\section*{UMP2 at the Coulson--Fischer point: force discontinuity and occupations outside the interval from 0 to 1}

\subsection*{Conventions}

A stretched Si--H bond on a hydrogen-terminated silicon surface is modelled by two electrons in a bonding orbital $\varphi_1$ and an antibonding orbital $\varphi_2$, both real and orthonormal. $R$ is the Si--H distance, $R_c$ the Coulson--Fischer distance, and $x=R-R_c$. One orbital rotation is retained, with the dimensionless angle $\kappa$, which turns the two spins in opposite senses:
\begin{equation}
\phi_\alpha=\cos\kappa\,\varphi_1+\sin\kappa\,\varphi_2,\qquad
\phi_\beta=\cos\kappa\,\varphi_1-\sin\kappa\,\varphi_2 .
\label{orb}
\end{equation}
The change $\kappa\to-\kappa$ exchanges the spins, so both energies are even in $\kappa$. The model takes them as
\begin{equation}
U(R,\kappa)=E_0(R)+a(R_c-R)\kappa^2+b\kappa^4,\qquad
E_2(R,\kappa)=E_{20}(R)+c\kappa^2 ,
\label{model}
\end{equation}
with constants $a,b,c>0$ and continuously differentiable $E_0$, $E_{20}$. The UHF solution minimises $U$ over $\kappa$, and the branch $\kappa\ge 0$ is followed. The UMP2 energy $W(R)$ is $U+E_2$ at that $\kappa$. A jump is the value just above $R_c$ minus the value just below. The force is minus the slope.

The Z vector has one component $z$ here, the multiplier of the UHF condition $\partial_\kappa U=0$ in
\begin{equation}
L(R,\kappa,z)=U+E_2+z\,\partial_\kappa U .
\label{lag}
\end{equation}

\subsection*{Statement}

\textbf{1.} The UHF force is continuous at $R_c$. The UMP2 slope jumps by
\begin{equation}
J=\frac{ac}{2b},
\label{jump}
\end{equation}
and the UMP2 force jumps by $-J$.

\textbf{2.} The Z vector vanishes for $x<0$ and diverges as $x\to0$ from above:
\begin{equation}
z=-\frac{c}{2\sqrt{2ab}}\;x^{-1/2}\qquad(x>0).
\label{z}
\end{equation}

\textbf{3.} Let the unrelaxed UMP2 density of each spin have populations $1-p$ and $p$ in the occupied orbital and its virtual partner, with no element between them and with $0<p<1$ independent of $R$. The relaxed $\alpha$ block is then
\begin{equation}
D_\alpha=\begin{pmatrix}1-p&z\\ z&p\end{pmatrix},
\label{block}
\end{equation}
and the $\beta$ block has $-z$ in place of $z$. For $x>0$ each block has one occupation below 0 and one above 1 if and only if
\begin{equation}
z^2>p(1-p),\qquad\text{that is,}\qquad
x<\delta=\frac{c^2}{8ab\,p(1-p)} .
\label{window}
\end{equation}

\subsection*{A wrong derivation of the jump}

\textbf{The derivation in this subsection is wrong, and so is its result.}

For $x>0$ the UHF condition gives $\kappa^2=ax/(2b)$. Stationarity of $L$ in $\kappa$ gives $Hz=-2c\kappa$, where $H$ is the orbital Hessian. The Hessian is read from the quadratic term of $U$:
\begin{equation}
H=2a(R_c-R)=-2ax\qquad\text{(wrong)}.
\label{badH}
\end{equation}
Hence
\begin{equation}
z_{\rm w}=\frac{c\kappa}{ax}=\frac{c}{\sqrt{2ab\,x}}\qquad\text{(wrong)}.
\label{badz}
\end{equation}
The mixed derivative is $\partial_R\partial_\kappa U=-2a\kappa$, so the response term in the slope is
\begin{equation}
J_{\rm w}=-2a\kappa\,z_{\rm w}=-\frac{2c\kappa^2}{x}=-\frac{ac}{b}\qquad\text{(wrong)}.
\label{badJ}
\end{equation}
The derivation concludes that the UMP2 slope drops by $ac/b$ at $R_c$.

\subsection*{The symptom}

The energy itself needs no Z vector. Inserting $\kappa^2=ax/(2b)$ into $U+E_2$ gives, for $x>0$,
\begin{equation}
w(x)=W-E_0-E_{20}=\frac{ac}{2b}\,x-\frac{a^2}{4b}\,x^2 .
\label{w}
\end{equation}
The difference quotient $w(x)/x$ tends to $+ac/(2b)$ as $x\to0$. The wrong slope contains the explicit term $-a\kappa^2=-a^2x/(2b)$ and the response term $-ac/b$. Its integral from $0$ to $x$ is
\begin{equation}
w_{\rm w}(x)=-\frac{ac}{b}\,x-\frac{a^2}{4b}\,x^2 .
\label{ww}
\end{equation}
The slope therefore fails to integrate to the energy. The discrepancy $w_{\rm w}-w=-3acx/(2b)$ is linear in $x$, which places the fault in the response term and not in the explicit term.

\subsection*{The faulty line}

The fault is in (\ref{badH}). The expression $2a(R_c-R)$ is the second derivative of $U$ at $\kappa=0$, the restricted solution. For $x>0$ it is negative, whereas the second derivative at a minimum cannot be negative. The Z-vector equation needs the Hessian at the broken-symmetry solution, where the quartic term contributes $12b\kappa^2=6ax$:
\begin{equation}
H=\partial_\kappa^2U=-2ax+12b\kappa^2=-2ax+6ax=4a(R-R_c).
\label{goodH}
\end{equation}
The wrong Hessian is $-1/2$ times this one, so $z_{\rm w}=-2z$ and $J_{\rm w}=-2J$.

\subsection*{Proof of the statement}

\paragraph{UHF solution.} For $x\le0$ both $\kappa$-dependent terms of $U$ are non-negative, and the minimum is at $\kappa=0$. For $x>0$ set $\kappa_0^2=ax/(2b)$. Completing the square gives
\begin{equation}
U=E_0+b(\kappa^2-\kappa_0^2)^2-b\kappa_0^4 ,
\label{square}
\end{equation}
so the minimum is at $\kappa=\kappa_0$, with energy
\begin{equation}
E_{\rm UHF}=E_0-\frac{a^2x^2}{4b}.
\label{uhf}
\end{equation}
The slope of the added term is $-a^2x/(2b)$. It vanishes as $x\to0$ and joins the value zero on the restricted side, so the UHF force is continuous. The second derivative of the UHF energy, beyond that of $E_0$, steps from $0$ to $-a^2/(2b)$.

\paragraph{Jump of the slope.} On the restricted side $W=E_0+E_{20}$. On the other side $w(x)$ from (\ref{w}) is added, with slope
\begin{equation}
\frac{dw}{dx}=\frac{ac}{2b}-\frac{a^2x}{2b}.
\label{dw}
\end{equation}
Its limit for $x\to0$ is $J$ in (\ref{jump}). The slope jumps because $\kappa^2$ starts linearly in $x$. UHF escapes the jump because its terms linear in $\kappa^2$ carry a further factor $x$.

\paragraph{Z vector.} Stationarity of $L$ in $\kappa$, together with $\partial_\kappa U=0$, requires
\begin{equation}
\left(\partial_\kappa^2U\right)z=-\partial_\kappa E_2=-2c\kappa .
\label{zeq}
\end{equation}
For $x<0$ the right side is zero and the Hessian $-2ax$ is positive, so $z=0$. For $x>0$ the Hessian (\ref{goodH}) gives
\begin{equation}
z=-\frac{2c\kappa_0}{4ax}=-\frac{c}{2ax}\sqrt{\frac{ax}{2b}}=-\frac{c}{2\sqrt{2ab\,x}} ,
\label{zproof}
\end{equation}
which is (\ref{z}). The response term in the slope becomes
\begin{equation}
z\,\partial_R\partial_\kappa U=\left(-\frac{c\kappa_0}{2ax}\right)(-2a\kappa_0)=\frac{c\kappa_0^2}{x}=\frac{ac}{2b},
\label{check}
\end{equation}
in agreement with (\ref{dw}). The divergence of $z$ is cancelled by the factor $\kappa_0$ in the mixed derivative, and a finite jump remains.

\paragraph{Relaxed density.} Add to $U$ a one-electron perturbation $\mu\sum_\sigma{\rm tr}(P_\sigma v_\sigma)$, where $P_\sigma$ projects on $\phi_\sigma$. The relaxed density is defined by $dW/d\mu=\sum_\sigma{\rm tr}(D_\sigma v_\sigma)$ at $\mu=0$. Since $L$ is stationary in $\kappa$ and $z$, the derivative is the explicit one. The perturbation in $U$ gives $P_\sigma$, the constraint gives $z\,\partial_\kappa P_\sigma$, and the explicit dependence of $E_2$ gives, by the premise on $p$, the matrix ${\rm diag}(-p,p)$. Let $\bar\phi_\alpha=-\sin\kappa\,\varphi_1+\cos\kappa\,\varphi_2$ be the virtual partner of $\phi_\alpha$. From $\partial_\kappa\phi_\alpha=\bar\phi_\alpha$ it follows that, in the basis $(\phi_\alpha,\bar\phi_\alpha)$,
\begin{equation}
\partial_\kappa P_\alpha=\begin{pmatrix}0&1\\1&0\end{pmatrix}.
\label{dP}
\end{equation}
The sum of the three parts is (\ref{block}). The $\beta$ orbital turns in the opposite sense, which reverses the sign of $z$.

\paragraph{Occupations.} The eigenvalues of either block are
\begin{equation}
n_\pm=\frac12\pm\sqrt{\left(\frac12-p\right)^2+z^2}.
\label{n}
\end{equation}
Their sum is 1 and their product is $p(1-p)-z^2$. A negative product means $n_-<0$ and $n_+=1-n_->1$. A non-negative product with sum 1 places both in the interval from 0 to 1. Inserting $z^2=c^2/(8abx)$ gives (\ref{window}).

For an $N$-electron state the occupation of any normalised spin orbital is the expectation value of a projector, and so lies between 0 and 1. Applied to the eigenvectors of the block, this shows that for $0<x<\delta$ no $N$-electron state has the relaxed density matrix: it is not $N$-representable. Since $p(1-p)\le1/4$, the interval has at least the length $c^2/(2ab)$ for every admitted $p$. $\blacksquare$

\subsection*{Size of the error for the model Si--H bond}

The assumed parameters are $a=$ 4 eV/\AA, $b=$ 5 eV, $c=$ 1 eV and $p=$ 0.05. The results belong to this model. The bond is stretched to $x=$ 0.05 \AA{} beyond $R_c$.

\begin{center}
\begin{tabular}{lrr}
Quantity & Correct & Wrong\\ \hline
Jump of the slope (eV/\AA) & 0.400 & −0.800\\
Energy change $w$ (meV) & 18 & −42\\
Z vector $z$ & −0.354 & 0.707\\
Lower occupation $n_-$ & −0.0723 & −0.338\\
Upper occupation $n_+$ & 1.07 & 1.34\\
Length of the interval $\delta$ (\AA) & 0.132 & 0.526\\
\end{tabular}
\end{center}

The error of the slope is
\begin{equation}
J_{\rm w}-J=-\frac{3ac}{2b},
\label{err}
\end{equation}
here −1.20 eV/\AA. It is three times the correct jump in magnitude and opposite to it in sign. Integrated over the stretch, it puts the energy in error by −60 meV.

The slip also misjudges the density. Since $z_{\rm w}^2=4z^2$, the interval of inadmissible occupations comes out four times too long. At $x=$ 0.3 \AA{} the correct lower occupation is 0.0274, which is admissible, whereas the wrong Z vector gives −0.0346. Closer to $R_c$, at $x=$ 0.05 \AA, the violation remains after the Hessian has been mended: it belongs to the relaxed UMP2 density of the model and not to the slip.

With the correct Z vector the lower occupation $n_-$ rises through zero at $x=\delta=$ 0.132 \AA, with the wrong one only at $4\delta=$ 0.526 \AA. The plot shows $n_-$ from both Z vectors against the stretch $x$, with $a=$ 4 eV/\AA, $b=$ 5 eV, $c=$ 1 eV and $p=$ 0.05 held fixed.

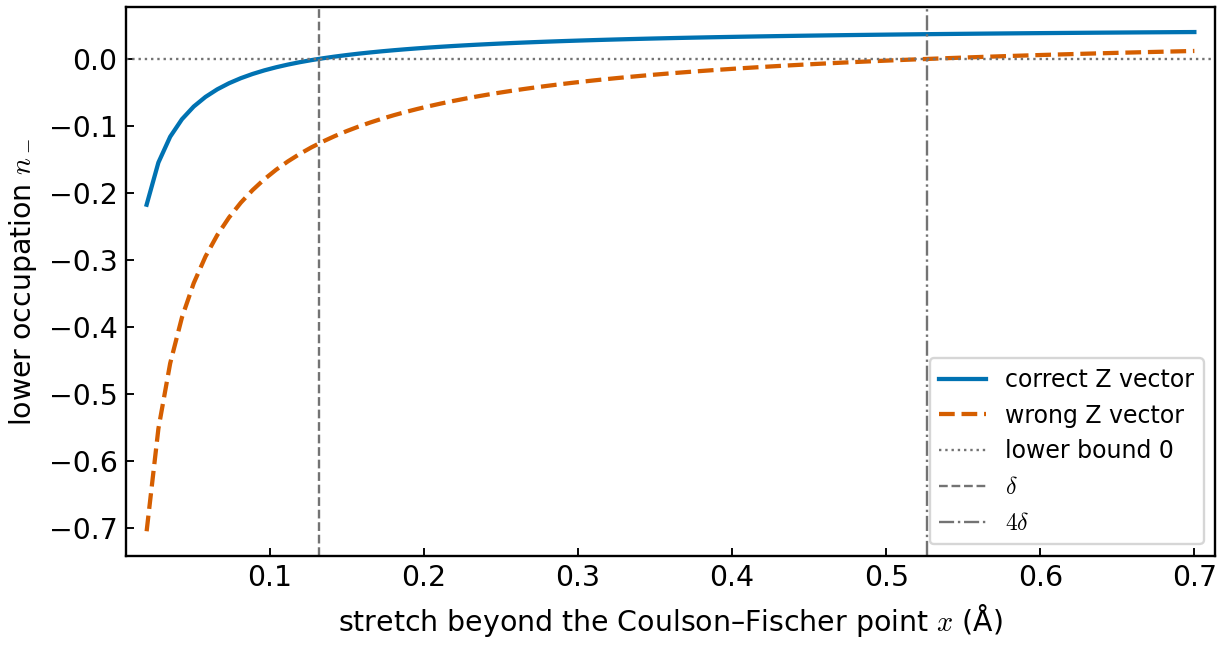

